Common-amine suppression of hydrogen halide release from a flux salt

A solid amine hydrohalide AHX dissociates into the amine A and the hydrogen halide HX, with the equilibrium product K = p_A p_HX. If amine from an independent source is added at a pressure b, then under the premises of comment 1

p_HX = (√(b² + 4·K) − b)/2.

This pressure falls from √K at b = 0 towards K/b when the amine is in excess.

1. Beside “a solid dissociates”: the premises

(a) The system is a closed, rigid vessel at a uniform temperature T. Solids are assigned no volume, so the gas volume V is constant and the chemical potential of a solid depends on T alone.

(b) The salt is a pure solid of fixed composition, with chemical potential μ_s(T). It reaches equilibrium with the gas through the reaction

AHX(s) ⇌ A(g) + HX(g).

(c) The gas is an ideal mixture. With R the gas constant and p° a fixed standard pressure, a species i present in the amount n_i has

p_i = n_i RT/V,   μ_i = μ_i°(T) + RT ln(p_i/p°).   (1)

(d) No other process makes or removes A or HX: they do not decompose, associate in the gas, dissolve in a solid or bind to a surface. Comment 12 relaxes this premise for one reaction.

(e) The vessel is charged with an amount n₀ of salt, an amount n_b of the same amine that the salt contains, and no free HX.

(f) Some solid salt remains at equilibrium. Comment 6 turns this premise into an inequality.

2. Beside “added at a pressure b”: what b measures

Define b as the pressure that the added amine would exert in the vessel at the temperature T if the salt were absent:

b = n_b RT/V.

Let ξ be the amount of salt that has dissociated. Each formula unit gives one molecule of A and one of HX. By premises (d) and (e), the vessel therefore holds n₀ − ξ of solid, n_b + ξ of amine and ξ of hydrogen halide. Write x = ξRT/V. Equation (1) then gives

p_HX = x,   p_A = b + x.   (2)

The amine pressure thus has two parts, b from the charge and x from the salt. Subtracting the two relations gives p_A − p_HX = b for every ξ. The number b is the excess of amine over hydrogen halide, and the dissociation conserves it.

3. Beside “K = p_A p_HX”: where the product comes from

At fixed T and V, the second law makes the equilibrium state of a closed system the minimum of its Helmholtz energy F. Now F = G − pV, where the Gibbs energy G is the sum of n_i μ_i over all species, and pV is RT times the total amount of gas. Each gas therefore contributes n_i(μ_i − RT), and the solid contributes its amount times μ_s:

F(ξ) = (n₀ − ξ)μ_s + (n_b + ξ)[μ_A° + RT ln((n_b + ξ)RT/(p°V)) − RT] + ξ[μ_HX° + RT ln(ξRT/(p°V)) − RT].

For a constant a, the derivative of n[ln(an) − 1] with respect to n is ln(an). Applying this to both gas terms gives

dF/dξ = ΔG° + RT ln(p_A p_HX/p°²),

where ΔG° = μ_A° + μ_HX° − μ_s is the standard Gibbs energy of dissociation. Define

K = p°² exp(−ΔG°/RT).   (3)

The slope then takes the form

dF/dξ = RT ln(p_A p_HX/K).   (4)

If the product of the pressures is below K, dissociation lowers F. If it is above K, deposition of salt lowers F. The slope vanishes when

p_A p_HX = K.   (5)

A second differentiation gives

d²F/dξ² = RT[1/(n_b + ξ) + 1/ξ] > 0.

Hence F has at most one stationary point, and such a point is its minimum. The final state is fixed by T, V and the total charge, whether the amine was admitted before or after the salt began to dissociate.

4. Beside “K”: its dimension, and why the solid is missing from it

The solid enters F through a term linear in its amount. That term contributes the constant −μ_s to the slope, and the constant is absorbed into ΔG°. The amount of solid therefore does not appear in (5).

With the convention (3), K has the dimension of pressure squared, and the dimensionless equilibrium constant is K/p°². If p° is multiplied by a factor λ, equation (1) requires each of the two gas potentials μ° to rise by RT ln λ. The exponential in (3) is then divided by λ² while the prefactor is multiplied by λ², so K does not depend on the choice of p°.

Every quantity on the right of (3) is a constant or a function of T. Added amine therefore leaves K unchanged. It changes how the fixed product is shared between the two factors.

5. Beside the square root: which solution to keep

Inserting (2) into (5) gives

x(b + x) = K.   (6)

Completing the square turns this into (x + b/2)² = (b² + 4·K)/4, with the roots (−b ± √(b² + 4·K))/2. Their product is −K, which is negative, so one root is positive and the other negative. A partial pressure cannot be negative, which selects the upper sign:

p_HX = x(b) = (√(b² + 4·K) − b)/2.   (7)

Adding b gives the amine pressure, and adding the two pressures gives their sum P:

p_A = (√(b² + 4·K) + b)/2,   P = p_A + p_HX = b + 2x = √(b² + 4·K).   (8)

Since x = K/p_A, the result can also be written without a difference of two terms:

x(b) = 2·K/(√(b² + 4·K) + b).   (9)

By (8), the salt raises the pressure in the vessel by 2x above that of the added amine. The same equation gives K = (P² − b²)/4, so K follows from b and the pressure P. At b = 0 this reads K = P²/4: the quantity √K is half the dissociation pressure of the salt.

6. Beside “solid”: the salt has to last

The extent of dissociation is confined to 0 ≤ ξ ≤ n₀. As ξ tends to zero, the slope (4) tends to −∞ for every finite b. The minimum of F therefore does not lie at ξ = 0, and no finite charge of amine brings the equilibrium HX pressure to zero.

At the other end, let x₀ = n₀RT/V be the HX pressure that the whole charge of salt would give. The slope increases with ξ, so it passes through zero before the salt is used up if it is positive at ξ = n₀. That condition is x₀(b + x₀) > K, or equivalently

n₀ > x(b)V/RT.   (10)

This is premise (f). If (10) fails, F decreases over the whole interval, the salt vanishes and p_HX = x₀. The two cases together give

p_HX = min(x₀, x(b)).

For a small charge with x₀ < √K, added amine has no effect on p_HX until b reaches K/x₀ − x₀. Above that value solid is present and (7) applies.

7. Beside “falls from √K”: the slope

At b = 0 the two pressures are equal, and (7) gives x = √K. Differentiating (6) at fixed T gives (b + 2x)dx + x db = 0. With (8), this becomes

dx/db = −x/P,   or   d ln x/db = −1/P.   (11)

The slope is negative, so each addition of amine lowers the HX pressure. Differentiating (7) twice gives d²x/db² = 2·K/P³, which is positive, so each further addition of the same size lowers it by less than the one before.

At b = 0, where P = 2√K, the first derivative is −1/2 and the second is 1/(4√K). The Taylor series therefore begins

x = √K − b/2 + b²/(8√K) + …

The linear term follows the material balance. To first order, half of a small addition of amine stays in the gas, and the other half combines with an equal amount of HX to form solid. One pressure rises by b/2 and the other falls by b/2, which keeps their product constant to that order.

8. Beside “in excess”: excess over what, and with what error

Divide (6) by b to get K/b = x(1 + x/b). The estimate K/b is therefore too high, by the fraction x/b of the true value. Since x < K/b, this fraction is less than

ε = K/b².

For every b > 0 the result is thus enclosed by

(K/b)/(1 + ε) < x < K/b.   (12)

As ε tends to zero the ratio of the two bounds tends to 1, which proves the limiting law x → K/b. In terms of ε, equation (9) reads x = (K/b) × 2/(1 + √(1 + 4ε)). For 4ε < 1 the binomial series gives

x = (K/b)(1 − ε + 2ε² − …).

“Excess” therefore means that b is large compared with √K, the partial pressure of amine that the salt supplies by itself. The amount of salt does not enter the criterion. By (12), a charge b ≥ 10√K makes K/b correct to better than one percent.

The two limiting forms, √K and K/b, cross at b = √K, where (7) gives x = √K(√5 − 1)/2. Below the crossing, the ratio √K/x increases with b. Above it, the ratio (K/b)/x = 1 + x/b decreases with b. The smaller of the two limiting forms therefore overestimates x most at the crossing, where it is too high by the factor (1 + √5)/2.

9. Beside “suppression”: how much amine a given reduction takes

Define the suppression factor S = √K/x as the HX pressure without added amine divided by that with it, solid being present in both cases. Then x = √K/S, and (5) gives p_A = S√K. The amine pressure is raised by the same factor by which the halide pressure is lowered. Their difference is b, so

b = √K (S − 1/S).   (13)

Halving the HX pressure takes b = (3/2)√K. For large S the required charge approaches S√K. The amount of salt that passes into the gas is ξ = xV/RT, so it is reduced by the same factor S.

10. Beside “independent”: a charge, a reservoir and an inert gas

Equation (7) describes an amine charge that is fixed while the amine pressure adjusts. Suppose instead that a reservoir exchanges amine, and no HX, with the vessel and holds p_A at a set value p_r. With solid present, (5) then gives x = K/p_r for every p_r > 0. The two descriptions refer to the same state when b = p_r − K/p_r. The quadratic equation arises because b omits the amine supplied by the salt, whereas p_r includes it.

An inert ideal gas added at fixed T and V contributes to F a term that does not depend on ξ. It leaves (4), and hence (7), unchanged, and its pressure simply adds to P. The suppression thus requires a gas that appears in the product (5). A different amine that forms no solid and takes part in no reaction counts as an inert gas here.

11. Beside “K” again: heating

Let ΔH° be the standard enthalpy of dissociation, taken to be positive. The Gibbs–Helmholtz relation, d(ΔG°/T)/dT = −ΔH°/T², applied to (3) gives the van ’t Hoff equation

d ln K/dT = ΔH°/(RT²).

When both K and b vary, the differential of (6) is P dx + x db = dK. Dividing by K = x p_A and multiplying by p_A/P gives

d ln x = (p_A/P) d ln K − db/P.

Define the apparent enthalpy of HX release as H_app = RT² d ln x/dT. If states with the same b are compared at different temperatures, the last term vanishes. Using p_A = (P + b)/2,

H_app = (p_A/P)ΔH° = (1 + b/P)ΔH°/2.   (14)

This is ΔH°/2 at b = 0 and approaches ΔH° in excess amine. Without added amine, the two pressures share the growth of K equally. In excess amine, p_A stays close to b and the HX pressure takes up the growth of K. Since ln S = (1/2) ln K − ln x, it also follows that

d ln S/dT = −(b/P)ΔH°/(2RT²).

A given positive b therefore suppresses less strongly at a higher temperature.

In a vessel that is sealed and then heated, n_b is fixed, so db/dT = b/T. The last term of the differential then contributes, and

H_app = (p_A ΔH° − bRT)/P.   (15)

12. Beside “flux”: an oxide that consumes the halide

Now admit one further reaction, between HX and the oxide MO on a metal surface:

MO(s) + 2 HX(g) → MX₂(s) + H₂O(g).

Take MO and MX₂ to be pure solids that absorb no gas, and water to be an ideal gas that takes part in no other reaction. Let η be the amount of oxide converted. The vessel then holds n_b + ξ of amine and ξ − 2η of hydrogen halide, so

p_A − p_HX = b + c,   c = 2ηRT/V.

At fixed η, differentiating F with respect to ξ again gives (4), so (5) still holds while salt remains. The steps of comment 5 carry over with b + c in place of b:

p_HX = x(b + c).   (16)

Each HX molecule bound by the oxide leaves one amine molecule behind in the gas, and that molecule acts as added amine.

If the surface initially carries an amount n_ox of oxide, c lies between 0 and c_max = 2n_ox RT/V. Whatever the degree of conversion, p_HX then lies between x(b + c_max) and x(b). Because P grows with b, integrating (11) shows that ln x falls across this interval by less than c_max/P, with P evaluated at b. The fractional fall of x is smaller than the fall of ln x, so it obeys the same bound. The salt consumed is ξ = p_HX V/RT + 2η, and p_HX ≤ √K. Solid therefore remains for every b ≥ 0 and every degree of conversion if

n₀ > √K V/RT + 2n_ox.   (17)

The driving force of the oxide reaction is D = −∂F/∂η at fixed ξ, which is the sum of the chemical potentials of the reactants minus that of the products, each weighted by its coefficient. Let p_w be the water pressure and ΔG_ox° the standard Gibbs energy of this reaction. Equation (1) gives

D = RT ln(K_ox p_HX²/p_w),   K_ox = exp(−ΔG_ox°/RT)/p°.

Conversion lowers F when D > 0, that is, when p_w < K_ox p_HX². Compare two atmospheres with the same T and p_w whose HX pressures are √K and √K/S. In the difference of their driving forces, K_ox and p_w cancel:

D(without added amine) − D(with added amine) = 2RT ln S.   (18)

Lowering the HX pressure by the factor S thus costs 2RT ln S of driving force per mole of oxide. It also divides by S² the water pressure at which the conversion stops.

13. Beside the result, in numbers: ammonium bromide on nickel at 250 °C

Take a model salt of formula NH₄Br, with A = NH₃ and HX = HBr, that obeys the premises of comment 1. At T = 523.15 K it is given the assumed constant K = 0.4 kPa² and the assumed dissociation enthalpy ΔH° = 180 kJ/mol. The salt lies on a model nickel plate of area 100 cm². The plate carries an assumed oxide coverage of 100 NiO units per nm² and is assumed to take part in no reaction other than that of comment 12. The results below belong to this model and are not measured properties of ammonium bromide or nickel.

The gas volume is 1000 cm³, and the charge is 50 mg of salt with a formula mass of 97.94 amu. Condition (17) asks for more than 14.6 mg, so solid remains in every case considered here.

First leave the oxide unconverted. Without added ammonia, each gas has the pressure √K = 632 Pa, their sum is 1.26 kPa, and 14.2 mg of salt has passed into the gas.

Now add 2.30 mmol of ammonia, which corresponds to b = 10 kPa. Equations (7) and (8) give

p_HBr = 39.84 Pa,   p_NH₃ = 10.04 kPa,   P = 10.08 kPa.

The suppression factor is S = 15.9, and the mass of salt in the gas drops to 0.897 mg. The limiting law gives K/b = 40.00 Pa. This is too high by 0.398 percent, within the bound ε = 0.400 percent of comment 8.

The added ammonia pressure b is varied in the figure, which shows the HBr pressure (7) and its two limiting forms on logarithmic axes, for K = 0.4 kPa² at 250 °C and with the oxide unconverted. The full result stays below both forms, bending from the plateau √K to the line K/b around their crossing at b = 0.632 kPa, where each is too high by the factor (1 + √5)/2. The charge of 10 kPa lies well beyond this bend, where a further doubling of b very nearly halves the HBr pressure.

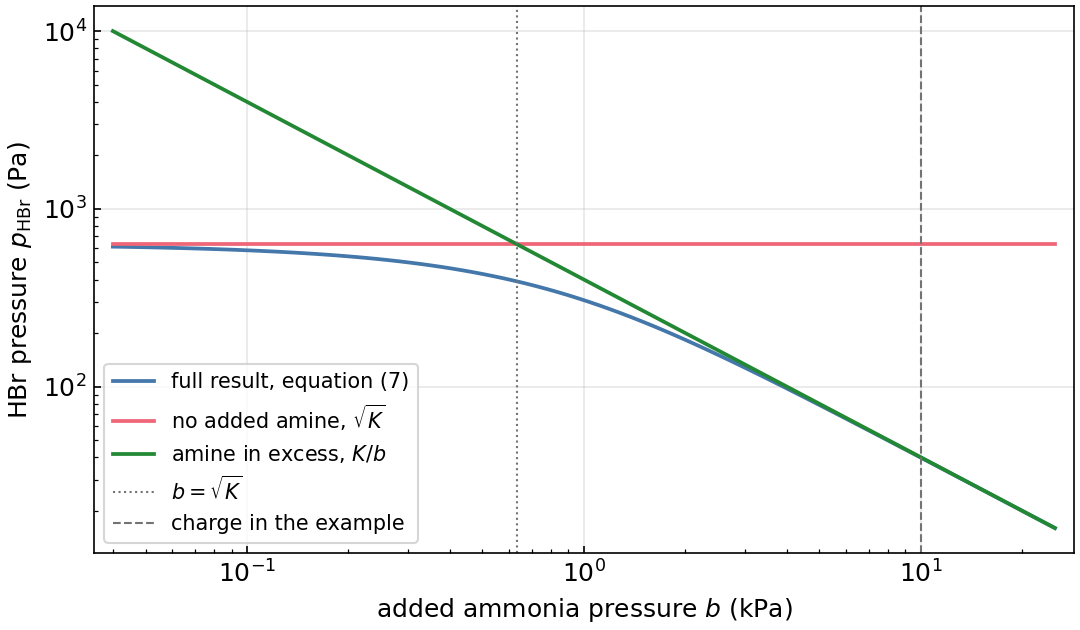

By (14), the apparent enthalpy of HBr release rises from 90.0 kJ/mol without added ammonia to 179 kJ/mol at fixed b. For the sealed vessel, (15) gives 175 kJ/mol.

Next let the oxide react. The plate carries 1.66 μmol of NiO, so c_max = 14.4 Pa. By (16), complete conversion would lower the HBr pressure to 625 Pa without added ammonia, a fall of 1.1 percent. With added ammonia it would lower it to 39.78 Pa, a fall of 0.14 percent.

With the oxide still unconverted, the added ammonia thus lowers the HBr pressure over the nickel from 632 Pa to 39.8 Pa. By (18), at equal water pressure this reduces the driving force for converting NiO to NiBr₂ by 24.1 kJ/mol, and it divides the limiting water pressure for that conversion by 252.